# Column height is an energy denominator, not energy the electron gains

You read the up arrow as energy the electron absorbs, and concluded that the tallest column must lower its energy most. The arrows belong to second-order perturbation theory, where the height goes into a denominator. It helps to follow the electron through one column, from left to right.

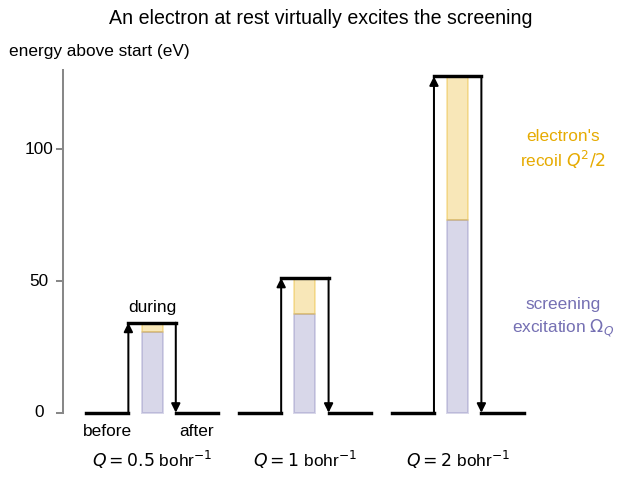

**Before.** The electron is at rest and the screening is in its ground state.

**During.** The electron has excited the screening and taken up momentum $\hbar Q$; the screening carries the opposite momentum. This configuration costs the purple piece, $\Omega_Q$, plus the gold piece, the electron's recoil $Q^2/2$ (in hartree, for $Q$ in bohr$^{-1}$). It is only an admixture to the electron's state, so nobody has to supply that energy.

**After.** The screening has relaxed and the electron is at rest again, which is why the last black line is level with the first. What remains is a shift of the electron's energy,

$$\Delta E_Q=-\frac{|V_Q|^2}{\Omega_Q+Q^2/2},$$

where $V_Q$ is the coupling to the excitation.

**Which column matters most?** The figure uses a model with a single screening excitation for each $Q$, at an oxide-like electron density, and lets the electron recoil as if free. In this model, $|V_Q|^2$ summed over all directions of $Q$ is proportional to $1/\Omega_Q$. The lowering per unit of $Q$ therefore goes as

$$\frac{1}{(\text{purple height})\times(\text{full height})}.$$

Read those two heights in the left and right columns and multiply each pair. The product grows about ninefold, so the tallest column contributes about nine times *less* than the shortest.

**What the gold piece does.** The static Coulomb hole used in COHSEX treats the electron as a fixed classical charge. A fixed charge can't recoil, so the gold piece is missing from its denominator. The true contribution is then this fraction of the static one:

$$\frac{\Omega_Q}{\Omega_Q+Q^2/2}=\frac{\text{purple height}}{\text{full height}}.$$

In the middle column that is about 38 eV out of 51 eV, or roughly 0.7, so the static contribution is too deep. In the right column the fraction falls to about 0.57, a larger relative error. The excess depth per unit of $Q$ is nevertheless smaller there, because the static contribution, which goes as $1/(\text{purple height})^2$, has shrunk nearly fourfold.

Does the fraction keep falling without limit? Compare the two colours in each column: gold gains on purple but never overtakes it. The model guarantees this at every $Q$, because $\Omega_Q^2$ equals $(Q^2/2)^2$ plus positive terms. At large $Q$ the two pieces become equal, since the screening excitation itself turns into a single electron knocked free with kinetic energy $Q^2/2$. Recoil can therefore remove up to half of the static contribution at any $Q$, but never more.